# Quantum-capacitance offset in the C–V depth of an electron sheet

Capacitance–voltage (C–V) profiling converts the differential capacitance per unit area, $C$, into an apparent depth

$$x=\frac{\varepsilon_s}{C},\tag{1}$$

where $\varepsilon_s$ is the absolute permittivity of the semiconductor. To add electrons to a two-dimensional sheet, the gate voltage must both build up the electric field and raise the Fermi level relative to the subband edge. We derive the two contributions and show that, for a degenerate sheet with one subband, the second adds a constant length to $x$.

## Premises and conventions

Units are SI, and $q>0$ is the elementary charge. The depth $z$ runs from the gate at $z=0$ into the semiconductor. The gate voltage $V$ is measured from the ohmic contact to the sheet, and $n$ is the number of electrons per unit area.

1. **Stack.** The structure is laterally uniform. The permittivity $\varepsilon(z)$ equals $\varepsilon_b$ in a barrier $0<z<t$ and $\varepsilon_s$ in the channel $z>t$. The Schottky barrier height $q\phi_B$ is constant.
2. **Fixed charge.** Polarisation charge, ionised dopants and trapped charge do not change with bias. Neither does the field far below the sheet.
3. **Equilibrium.** The sheet follows the measuring signal and shares the Fermi level $\mu$ of its contact, at temperature $T$. No conduction current crosses the barrier.
4. **One subband.** The electrons occupy one parabolic subband with edge $E_0$, in-plane mass $m$, spin degeneracy 2 and valley degeneracy $g_v$.
5. **Rigid envelope.** The electron density is $n\,w(z)$, where $w$ is the squared envelope function, normalised to unit area. It vanishes in the barrier and does not change with bias, so its centroid $d=\int z\,w\,dz$ is fixed.
6. **Mean field.** The electrons interact through their mean electrostatic potential (the Hartree approximation). The edge $E_0$ is the expectation value, in the envelope, of the one-electron Hamiltonian for motion along $z$.

## Step 1: The field of the sheet

Define the fraction of the electrons that lies deeper than $z$:

$$S(z)=\int_z^\infty w(z')\,dz'.$$

It equals 1 throughout the barrier, falls to 0 below the sheet, and obeys $S'=-w$. Integration by parts gives the centroid as

$$d=\int_0^\infty S\,dz.\tag{2}$$

Let $U_H(z)$ be the part of an electron's potential energy that is due to the sheet and the charge it induces on the gate, with $U_H(0)=0$. The sheet has charge density $-qnw$, and potential energy is $-q$ times electrostatic potential. Poisson's equation therefore reads

$$\frac{d}{dz}\left[\varepsilon(z)\frac{dU_H}{dz}\right]=-q^2n\,w(z).$$

By premise 2 the sheet does not alter the deep field, so $dU_H/dz\to0$ at large $z$. Integrating from $z$ to infinity gives

$$\frac{dU_H}{dz}=\frac{q^2n\,S(z)}{\varepsilon(z)}.\tag{3}$$

At the gate $S=1$, so the sheet contributes a field $qn/\varepsilon_b$ there. By Gauss's law the gate charge per unit area is $qn$ plus a constant, and

$$C=q\,\frac{dn}{dV}.\tag{4}$$

## Step 2: The position of the subband edge

The Fermi level of the gate lies at $\mu-qV$, and the conduction-band edge at the gate lies $q\phi_B$ above it. At depth $z$ the band edge is

$$E_c(z)=\mu-qV+q\phi_B+U_0(z)+U_H(z).$$

Here $U_0$, with $U_0(0)=0$, contains the band offset and the potential energy due to the fixed charges and the deep field. It is independent of bias.

By premise 6, $E_0=K+\int wE_c\,dz$, where the kinetic energy of confinement $K$ is constant because the envelope is rigid. We collect the constant terms in a threshold voltage $V_T$, defined by $qV_T=q\phi_B+K+\int wU_0\,dz$. Then

$$E_0=\mu-q(V-V_T)+\int_0^\infty wU_H\,dz.$$

In the last integral put $w=-S'$ and integrate by parts. The boundary terms vanish because $U_H(0)=0$ and $S(\infty)=0$. With Eq. (3),

$$\int_0^\infty wU_H\,dz=\frac{q^2n\,\ell}{\varepsilon_s},\qquad \ell\equiv\int_0^\infty\frac{\varepsilon_s}{\varepsilon(z)}\,S^2\,dz.\tag{5}$$

Solving for the gate voltage gives

$$V-V_T=\frac{qn\,\ell}{\varepsilon_s}+\frac{\mu-E_0}{q}.\tag{6}$$

The first term is the voltage across a parallel-plate capacitor with spacing $\ell$ and permittivity $\varepsilon_s$. The second is the voltage spent on filling the subband.

## Step 3: The electrostatic length and the centroid

The barrier contributes $t\varepsilon_s/\varepsilon_b$ to $\ell$. In the channel write $S^2=S-S(1-S)$ and use $\int_t^\infty S\,dz=d-t$, which follows from Eq. (2). The result is

$$\ell=d+\Delta-\delta,\qquad \Delta=t\left(\frac{\varepsilon_s}{\varepsilon_b}-1\right),\qquad \delta=\int_t^\infty S(1-S)\,dz.\tag{7}$$

The permittivity term $\Delta$ vanishes when barrier and channel have the same permittivity. The width term $\delta$ arises because the subband edge responds to the potential averaged over the envelope.

Since $0\le S(1-S)\le 1/4$, an envelope contained in a slab of thickness $L$ has $0\le\delta\le L/4$. We call the limit $L\to0$ a **thin sheet**; in it $\delta=0$. By premises 1 and 5, none of $d$, $\Delta$ and $\delta$ depends on $n$.

## Step 4: Filling the subband

A state with in-plane wave vector $k$ has energy $E=E_0+\hbar^2k^2/(2m)$. For each spin and valley, there are $1/(2\pi)^2$ states per unit sample area and per unit area of the $k$ plane. The number of states below $E$ is thus

$$2g_v\,\frac{\pi k^2}{(2\pi)^2}=\frac{g_vm}{\pi\hbar^2}\,(E-E_0)$$

per unit area. Its derivative, the density of states, is constant above the edge:

$$D=\frac{g_vm}{\pi\hbar^2}.\tag{8}$$

Weighting with the Fermi–Dirac distribution gives

$$n=\int_{E_0}^\infty\frac{D\,dE}{1+e^{(E-\mu)/k_BT}}=n_T\ln\left[1+e^{(\mu-E_0)/k_BT}\right],\qquad n_T\equiv Dk_BT.$$

Inverting this relation and differentiating,

$$\mu-E_0=k_BT\ln\left(e^{n/n_T}-1\right),\qquad \frac{d(\mu-E_0)}{dn}=\frac{1}{D\left(1-e^{-n/n_T}\right)}.\tag{9}$$

## Step 5: Capacitance and apparent depth

Differentiate Eq. (6) with respect to $n$ and use Eqs. (4) and (9):

$$\frac1C=\frac{\ell}{\varepsilon_s}+\frac{1}{C_Q},\qquad C_Q=q^2D\left(1-e^{-n/n_T}\right).\tag{10}$$

The electrostatic capacitance $\varepsilon_s/\ell$ is in series with $C_Q$, the **quantum capacitance**. Multiplying by $\varepsilon_s$ gives the apparent depth of Eq. (1):

$$x=\ell+\frac{\lambda}{1-e^{-n/n_T}},\qquad \lambda\equiv\frac{\varepsilon_s}{q^2D}.\tag{11}$$

Introduce the effective Bohr radius $a_B=4\pi\varepsilon_s\hbar^2/(mq^2)$. With Eq. (8),

$$\lambda=\frac{\pi\varepsilon_s\hbar^2}{g_vmq^2}=\frac{a_B}{4g_v}.\tag{12}$$

The sheet is degenerate when $n\gg n_T$. The exponential in Eq. (11) then tends to zero, leaving

$$x=d+\Delta-\delta+\frac{a_B}{4g_v}.\tag{13}$$

For a thin, degenerate sheet in a stack of uniform permittivity, under premises 1 to 6, this becomes

$$\boxed{\,x=d+\frac{a_B}{4g_v}\,}\tag{14}$$

The offset $a_B/(4g_v)$ is independent of sheet density. The reason is that $D$ is constant: each added electron raises $\mu-E_0$ by the same amount, so the filling voltage is linear in $n$, like the voltage across a dielectric layer of thickness $\lambda$. A larger mass or more valleys increase $D$ and shorten the offset.

Equation (11) also makes the degeneracy condition quantitative. The offset $x-\ell$ exceeds $\lambda$ by the fraction $1/(e^{n/n_T}-1)$. This fraction is at most a chosen tolerance $p$ when

$$n\ge n_T\ln\left(1+\frac1p\right).\tag{15}$$

## Step 6: Where the sheet appears in the profile

With our sign of $V$, the apparent carrier concentration of a C–V profile is defined as

$$N_{\rm app}=-\frac{2}{q\varepsilon_s}\left[\frac{d(C^{-2})}{dV}\right]^{-1}=-\frac{dn}{dx}.$$

The second form follows from $C^{-2}=x^2/\varepsilon_s^2$ and $dn/dV=\varepsilon_s/(qx)$.

Let $y=x-\ell-\lambda$ be the apparent depth beyond the degenerate value. Equation (11) gives $y=\lambda/(e^{n/n_T}-1)$, which is positive, and hence $n=n_T\ln(1+\lambda/y)$. Differentiating, and using $n_T\lambda=\varepsilon_sk_BT/q^2$,

$$N_{\rm app}=\frac{\varepsilon_sk_BT}{q^2\,y\,(y+\lambda)}.\tag{16}$$

The profile diverges at $x=\ell+\lambda$ and has a tail toward greater depth. The electron count assigned to depths beyond any fixed $y>0$ is $n_T\ln(1+\lambda/y)$, which vanishes as $T\to0$. In that limit the whole sheet is reported at the depth given by Eq. (13).

## Numerical illustration: an AlGaN/GaN electron gas

Consider a model AlGaN/GaN stack with the c axis normal to the gate, at $T=$ 10 K and $n=$ 5 × 10¹² cm⁻². For the channel we take the static dielectric constant of GaN parallel to c, 10.4 (compiled value for 300 K, Ioffe Institute), and assume that it holds at this temperature.

The other parameters are assumed, so the results are those of the model:

- an in-plane mass of 0.2 free-electron masses, with $g_v=$ 1 and one occupied subband;
- a barrier of thickness 20 nm and relative permittivity 10;
- a centroid 2 nm below the interface, with the envelope

$$w=\frac b2\,v^2e^{-v},\qquad v=b\,(z-t)\ge0.$$

For this envelope $S=(1+v+v^2/2)\,e^{-v}$, and Eq. (2) gives $d-t=3/b$. Using $\int_0^\infty v^je^{-2v}dv=j!/2^{j+1}$,

$$\int_t^\infty S^2dz=\frac1b\int_0^\infty\left(1+2v+2v^2+v^3+\frac{v^4}{4}\right)e^{-2v}dv=\frac{33}{16\,b}.$$

The width term is therefore $\delta=3/b-33/(16b)=\tfrac{5}{16}(d-t)$.

**Degeneracy.** Equation (8) gives $D=$ 8.35 × 10¹³ eV⁻¹ cm⁻², so $n_T=$ 7.20 × 10¹⁰ cm⁻² and $n/n_T=$ 69.4. By Eq. (15), the offset stays within 1% of $\lambda$ for densities down to 3.32 × 10¹¹ cm⁻².

**Offset.** The effective Bohr radius is 2.75 nm, so Eq. (12) gives $\lambda=$ 0.688 nm. The quantum capacitance is 1.34 × 10⁴ nF/cm². In series with the electrostatic capacitance of 415 nF/cm², it gives $C=$ 403 nF/cm².

**Apparent depth.** The terms of Eq. (13) are:

| Term | Length (nm) |
|---|---|
| Centroid depth $d$ | 22.000 |
| Permittivity term $\Delta$ | 0.800 |
| Width term $-\delta$ | -0.625 |
| Quantum-capacitance offset $a_B/(4g_v)$ | 0.688 |
| Apparent depth $x$ | 22.863 |

For this assumed envelope the width term cancels 91% of the quantum-capacitance offset. A thin sheet at the same centroid, in a stack of uniform permittivity, obeys Eq. (14) and appears at 22.688 nm, which is 0.688 nm deeper than it lies.

A common plateau at $\lambda=$ 0.688 nm appears when the offset $x-\ell$ of Eq. (11) is plotted against sheet density at 4, 10 and 30 K, with $m$, $g_v$ and $\varepsilon_s$ held at the model values. Temperature sets only the density needed to reach it: the offset rises above $\lambda$ as $n$ falls toward $n_T=Dk_BT$, so a warmer sheet leaves the plateau at a higher density. The vertical line marks the bound of Eq. (15) at 10 K, above which the offset stays within 1% of $\lambda$.

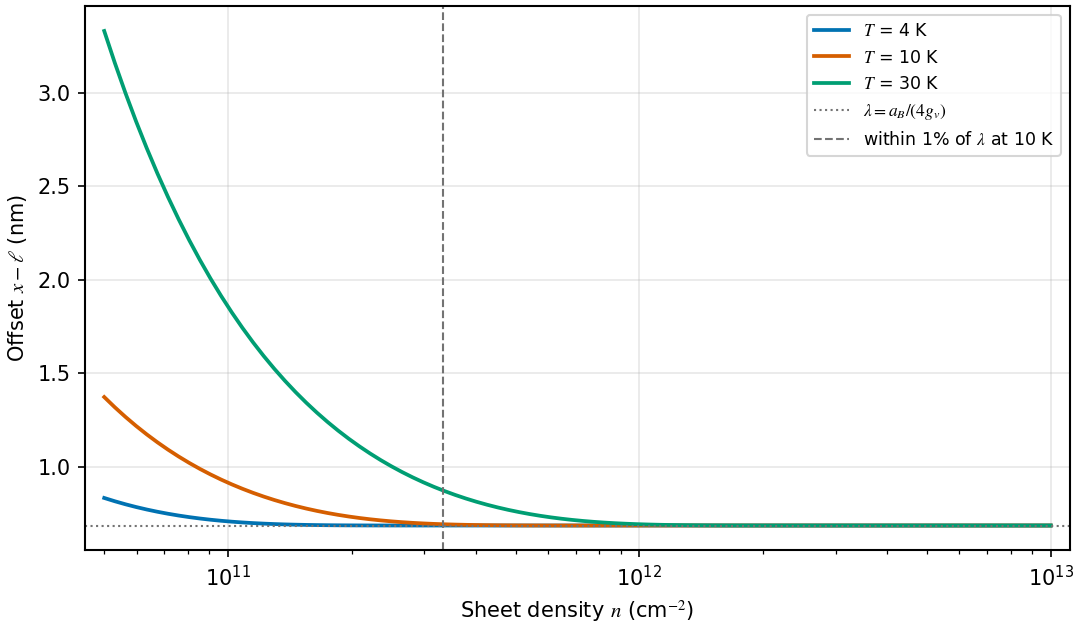

